\section*{Polarisation rules for the A, B and C transitions in wurtzite}

\textbf{Statement.} Let $z$ lie along the $c$ axis of a wurtzite semiconductor. At $\Gamma$ the conduction band is the spin doublet $S\uparrow,S\downarrow$, and the valence bands are built from $X,Y,Z$ with either spin. Let $\Delta_1$ be the crystal-field parameter and $\Delta_2,\Delta_3$ the spin-orbit parameters, with $\Delta_3\neq0$. Let $E_\pm$ be the upper and lower roots of
\begin{equation}
M=\begin{pmatrix}\Delta_1-\Delta_2&\sqrt2\,\Delta_3\\ \sqrt2\,\Delta_3&0\end{pmatrix},
\qquad a^2=\frac{E_+^2}{E_+^2+2\Delta_3^2},\qquad b^2=1-a^2 .
\end{equation}
The transition strengths from the three valence doublets are then
\begin{center}
\begin{tabular}{lccc}
valence doublet & energy & $\mathbf E\perp c$ & $\mathbf E\parallel c$\\ \hline
$\Gamma_9$ & $\Delta_1+\Delta_2$ & $\tfrac12P_\perp^2$ & $0$\\
upper $\Gamma_7$ & $E_+$ & $\tfrac12a^2P_\perp^2$ & $b^2P_\parallel^2$\\
lower $\Gamma_7$ & $E_-$ & $\tfrac12b^2P_\perp^2$ & $a^2P_\parallel^2$
\end{tabular}
\end{center}

\textbf{Conventions.} Energies are electron energies, counted from the $Z$ level without spin-orbit coupling. The momentum elements are $P_\perp=|\langle S|p_x|X\rangle|$ and $P_\parallel=|\langle S|p_z|Z\rangle|$. The strength of a valence state $v$ for linear polarisation along the real unit vector $\mathbf e$ is
\begin{equation}
\mathcal S_v(\mathbf e)=\sum_{\sigma=\uparrow,\downarrow}\left|\langle S\sigma|\mathbf e\cdot\mathbf p|v\rangle\right|^2 .
\end{equation}
It refers to one member of a doublet; the whole doublet has twice this strength. The letters A, B, C number the transitions by rising energy, so A starts from the highest valence doublet. The spin-orbit part of the velocity operator and the admixture of further bands are left out.

\subsection*{Problem 1. The valence levels}

In the space of $X,Y,Z$ and spin, take
\begin{equation}
H=\Delta_1L_z^2+\Delta_2L_z\sigma_z+\Delta_3(L_x\sigma_x+L_y\sigma_y),
\end{equation}
where $\mathbf L$ is the angular momentum $l=1$ in units of $\hbar$ and $\sigma_i$ are the Pauli matrices. Show that $H$ has one doublet at $\Delta_1+\Delta_2$ and two doublets at the roots of $M$.

\textbf{Solution.} The doublet at $\Delta_1+\Delta_2$ is unmixed, and $M$ occurs twice. To prove this, use the eigenstates of $L_z$,
\begin{equation}
|{+1}\rangle=-\frac{X+iY}{\sqrt2},\qquad |0\rangle=Z,\qquad |{-1}\rangle=\frac{X-iY}{\sqrt2}.
\end{equation}
With $L_\pm=L_x\pm iL_y$ and $\sigma_\pm=(\sigma_x\pm i\sigma_y)/2$ the transverse term becomes
\begin{equation}
L_x\sigma_x+L_y\sigma_y=L_+\sigma_-+L_-\sigma_+ .
\end{equation}
Each product raises one angular momentum and lowers the other, so $J_z=L_z+\sigma_z/2$ is conserved. The six states fall into four sets:
\begin{itemize}
\item $J_z=\tfrac32$: $|{+1}\rangle\uparrow$, and $J_z=-\tfrac32$: $|{-1}\rangle\downarrow$. Each stands alone, with energy $\Delta_1+\Delta_2$. This is $\Gamma_9$.
\item $J_z=\tfrac12$: $|{+1}\rangle\downarrow$ and $|0\rangle\uparrow$. The diagonal energies are $\Delta_1-\Delta_2$ and $0$. Since $L_+|0\rangle=\sqrt2\,|{+1}\rangle$, the coupling is $\sqrt2\,\Delta_3$, and the block is $M$.
\item $J_z=-\tfrac12$: $|{-1}\rangle\uparrow$ and $|0\rangle\downarrow$, with the same block $M$.
\end{itemize}
The last two sets form the two $\Gamma_7$ doublets.

\subsection*{Problem 2. The mixing amplitudes}

Show that the upper and lower $\Gamma_7$ states with $J_z=\tfrac12$ are
\begin{equation}
|7_+\rangle=a|{+1}\rangle\downarrow+b|0\rangle\uparrow,\qquad
|7_-\rangle=b|{+1}\rangle\downarrow-a|0\rangle\uparrow ,
\end{equation}
and that, with $\delta=(\Delta_1-\Delta_2)/2$ and $R=\sqrt{\delta^2+2\Delta_3^2}$,
\begin{equation}
E_\pm=\delta\pm R,\qquad a^2=\frac12\left(1+\frac{\delta}{R}\right).
\end{equation}

\textbf{Solution.} The characteristic equation of $M$ is
\begin{equation}
f(E)=E^2-(\Delta_1-\Delta_2)E-2\Delta_3^2=0,
\end{equation}
which gives $E_\pm=\delta\pm R$. The product of the roots is $-2\Delta_3^2<0$, hence $E_+>0>E_-$. The second row of $(M-E_+)\mathbf v=0$ reads $\sqrt2\,\Delta_3a=E_+b$. Therefore $(a,b)$ is proportional to $(E_+,\sqrt2\,\Delta_3)$, and normalisation yields the $a^2$ of the statement. We choose $a>0$; then $b$ has the sign of $\Delta_3$. The lower state is orthogonal to the upper one, so its amplitudes are $(b,-a)$.

For the second form, insert $2\Delta_3^2=(R-\delta)(R+\delta)$ and $E_+=R+\delta$:
\begin{equation}
a^2=\frac{(R+\delta)^2}{(R+\delta)^2+(R-\delta)(R+\delta)}=\frac{R+\delta}{2R}.
\end{equation}
Thus $a^2<\tfrac12$ when $\Delta_1<\Delta_2$: the upper $\Gamma_7$ state then has more $Z$ character than $X,Y$ character.

\subsection*{Problem 3. The strengths}

Let $\mathbf e$ make the angle $\theta$ with $c$. Show that
\begin{align}
\mathcal S_9&=\tfrac12P_\perp^2\sin^2\theta,\\
\mathcal S_{7+}&=\tfrac12a^2P_\perp^2\sin^2\theta+b^2P_\parallel^2\cos^2\theta,\\
\mathcal S_{7-}&=\tfrac12b^2P_\perp^2\sin^2\theta+a^2P_\parallel^2\cos^2\theta .
\end{align}

\textbf{Solution.} Setting $\theta=90^\circ$ and $\theta=0$ in these formulas gives the two columns of the table, so proving them proves the rules.

First come the orbital elements. The point group $C_{6v}$ contains the mirrors $x\to-x$ and $y\to-y$. Under them $S$ and $Z$ are even, while $X$ and $Y$ change sign like $x$ and $y$. An element $\langle S|p_i|\cdot\rangle$ survives if its integrand is even under both mirrors. This leaves $\langle S|p_x|X\rangle$, $\langle S|p_y|Y\rangle$ and $\langle S|p_z|Z\rangle$. The sixfold rotation turns $(X,Y)$ and $(p_x,p_y)$ alike and makes the first two equal. Hence
\begin{equation}
|\langle S|\mathbf e\cdot\mathbf p|{\pm1}\rangle|^2=\tfrac12P_\perp^2|e_x\pm ie_y|^2=\tfrac12P_\perp^2\sin^2\theta,
\qquad |\langle S|\mathbf e\cdot\mathbf p|0\rangle|^2=P_\parallel^2\cos^2\theta .
\end{equation}

Next comes the spin. The operator $\mathbf e\cdot\mathbf p$ leaves spin unchanged. The state $|{+1}\rangle\uparrow$ therefore reaches $S\uparrow$ with the first of these weights, which gives $\mathcal S_9$. In $|7_+\rangle$ the part $a|{+1}\rangle\downarrow$ reaches $S\downarrow$, and the part $b|0\rangle\uparrow$ reaches $S\uparrow$. The final states are orthogonal, so the two parts add as squares without a cross term. This gives $\mathcal S_{7+}$, and the replacement $(a,b)\to(b,-a)$ gives $\mathcal S_{7-}$. The partner states with opposite $J_z$ have the same weights.

\subsection*{Problem 4. Sums, the cubic limit and the angle of equal strength}

Show that (i) the three strengths add up to $P_\perp^2$ for $\mathbf E\perp c$ and to $P_\parallel^2$ for $\mathbf E\parallel c$; (ii) for $\Delta_1=0$, $\Delta_2=\Delta_3=\Delta>0$ and $P_\perp=P_\parallel=P$ the rules are isotropic; (iii) $\Gamma_9$ and the upper $\Gamma_7$ have equal strength at the angle
\begin{equation}
\tan^2\theta_0=2P_\parallel^2/P_\perp^2 ,
\end{equation}
whatever the splittings.

\textbf{Solution.} (i) Add the columns of the table and use $a^2+b^2=1$.

(ii) Here $\delta=-\Delta/2$ and $R=3\Delta/2$, so $E_+=\Delta$, $E_-=-2\Delta$ and $a^2=\tfrac13$. The upper $\Gamma_7$ coincides with $\Gamma_9$. Their joint strength is
\begin{equation}
\mathcal S_9+\mathcal S_{7+}=P^2\left[\left(\tfrac12+\tfrac16\right)\sin^2\theta+\tfrac23\cos^2\theta\right]=\tfrac23P^2,
\end{equation}
and the lower doublet has $\mathcal S_{7-}=\tfrac13P^2$. Neither depends on $\theta$.

(iii) Equating $\mathcal S_9$ and $\mathcal S_{7+}$ gives
\begin{equation}
\tfrac12(1-a^2)P_\perp^2\sin^2\theta_0=b^2P_\parallel^2\cos^2\theta_0 .
\end{equation}
The factor $1-a^2=b^2$ is nonzero because $\Delta_3\neq0$, and it cancels.

\subsection*{Problem 5. Which doublet is A?}

Let $\Delta_2=\Delta_3=\Delta>0$. Show that a negative crystal field, $\Delta_1<0$, gives the order
\begin{equation}
\text{A}:\ \text{upper }\Gamma_7,\qquad \text{B}:\ \Gamma_9,\qquad \text{C}:\ \text{lower }\Gamma_7,
\end{equation}
while $\Delta_1>0$ puts $\Gamma_9$ on top. Show also that for $\Delta_1<0$ the A transition has less than $\tfrac16P_\perp^2$ for $\mathbf E\perp c$ and more than $\tfrac23P_\parallel^2$ for $\mathbf E\parallel c$.

\textbf{Solution.} The sign of $f$ at the $\Gamma_9$ energy decides the order. From Problem 2,
\begin{equation}
f(\Delta_1+\Delta)=2\Delta(\Delta_1+\Delta)-2\Delta^2=2\Delta\,\Delta_1 .
\end{equation}
The parabola $f$ is negative between its roots and positive outside. For $\Delta_1<0$ the $\Gamma_9$ level therefore lies between $E_-$ and $E_+$, which is the stated order. For $\Delta_1>0$ it lies outside the interval. Being positive, it is above $E_-$, and so it is above $E_+$.

For the bounds, note that
\begin{equation}
\frac{d}{d\delta}\,\frac{\delta}{\sqrt{\delta^2+2\Delta^2}}=\frac{2\Delta^2}{(\delta^2+2\Delta^2)^{3/2}}>0 .
\end{equation}
Hence $a^2$ rises with $\Delta_1$. It equals $\tfrac13$ at $\Delta_1=0$, so $a^2<\tfrac13$ and $b^2>\tfrac23$ for $\Delta_1<0$. The table turns these into the bounds. As $\Delta_1\to-\infty$ at fixed $\Delta$, the second form of $a^2$ gives
\begin{equation}
\frac{\Delta_1^2}{\Delta^2}\,a^2\to2 ,
\end{equation}
so the A strength for $\mathbf E\perp c$ tends to zero as $P_\perp^2\Delta^2/\Delta_1^2$.

$\Delta_1/\Delta$ is varied in the figure at $\Delta_2=\Delta_3=\Delta$, and the strengths of the upper $\Gamma_7$ are shown for both polarisations, together with the constant strength of $\Gamma_9$ for $\mathbf E\perp c$. To the left of the vertical line the upper $\Gamma_7$ is the A level, and its strength moves from $\mathbf E\perp c$ to $\mathbf E\parallel c$ as $\Delta_1$ becomes more negative. To the right $\Gamma_9$ is the A level, and the upper $\Gamma_7$ approaches the strength of $\Gamma_9$ for $\mathbf E\perp c$ while it loses its strength for $\mathbf E\parallel c$.

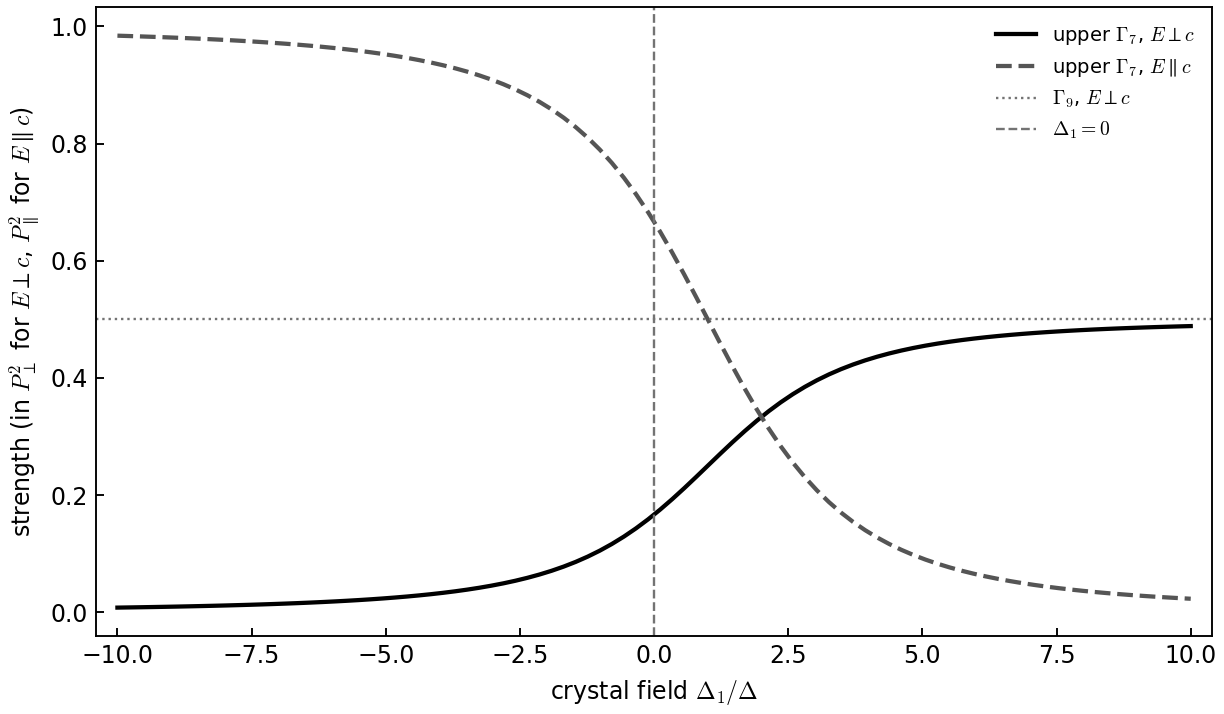

\subsection*{Problem 6. AlN with negative crystal field}

Model AlN with the assumed parameters $\Delta_1=-200$ meV and $\Delta_2=\Delta_3=6$ meV, and with the assumed ratio $P_\parallel^2/P_\perp^2=1$. Identify the A threshold with the compiled room-temperature gap of 6.015 eV (Feneberg 2010), and leave out the electron-hole attraction. Find the thresholds and strengths of A, B and C. Then find what a wave travelling along $c$ couples to.

\textbf{Solution.} The model gives the following values, with wavelengths in vacuum and strengths in percent of $P_\perp^2$ or $P_\parallel^2$:
\begin{center}
\begin{tabular}{llcccc}
 & doublet & threshold (eV) & wavelength (nm) & $\mathbf E\perp c$ (\%) & $\mathbf E\parallel c$ (\%)\\ \hline
A & upper $\Gamma_7$ & 6.015 & 206.1 & 0.0844 & 99.8\\
B & $\Gamma_9$ & 6.209 & 199.7 & 50.0 & 0\\
C & lower $\Gamma_7$ & 6.222 & 199.3 & 49.9 & 0.169
\end{tabular}
\end{center}

\emph{Levels.} Problem 2 gives $E_+=0.349$ meV and $E_-=-206$ meV, and $\Gamma_9$ lies at $-194$ meV. The order is that of Problem 5. With the gap $E_g$ as the A threshold, the others follow from the level distances:
\begin{equation}
E_{\rm A}=E_g,\qquad E_{\rm B}=E_g+E_+-(\Delta_1+\Delta_2),\qquad E_{\rm C}=E_g+E_+-E_- ,
\end{equation}
and the wavelengths are $hc/E$.

\emph{Strengths.} The amplitude formula gives $100\,a^2=0.169$, and the table of the statement supplies the last two columns. In this model A is a transition for $\mathbf E\parallel c$, while B and C share nearly all the strength for $\mathbf E\perp c$.

\emph{Wave along $c$.} A plane wave travelling along the optic axis has $\mathbf E\perp c$. It meets A with strength $\tfrac12a^2P_\perp^2$ and B with $\tfrac12P_\perp^2$. The ratio B to A is $1/a^2=592$. The first strong transition for this wave is therefore B, which lies 194 meV above the gap.

\emph{Tilted field.} Let the field rise out of the basal plane by an angle $\psi=90^\circ-\theta$. The two parts of $\mathcal S_{7+}$ become equal at
\begin{equation}
\tan^2\psi_0=\frac{a^2P_\perp^2}{2b^2P_\parallel^2},
\end{equation}
which is $\psi_0=1.67$ degrees. A and B reach equal strength at $\theta_0=54.7$ degrees from $c$, by Problem 4. For angles to $c$ smaller than $\theta_0$, A is the stronger of the two.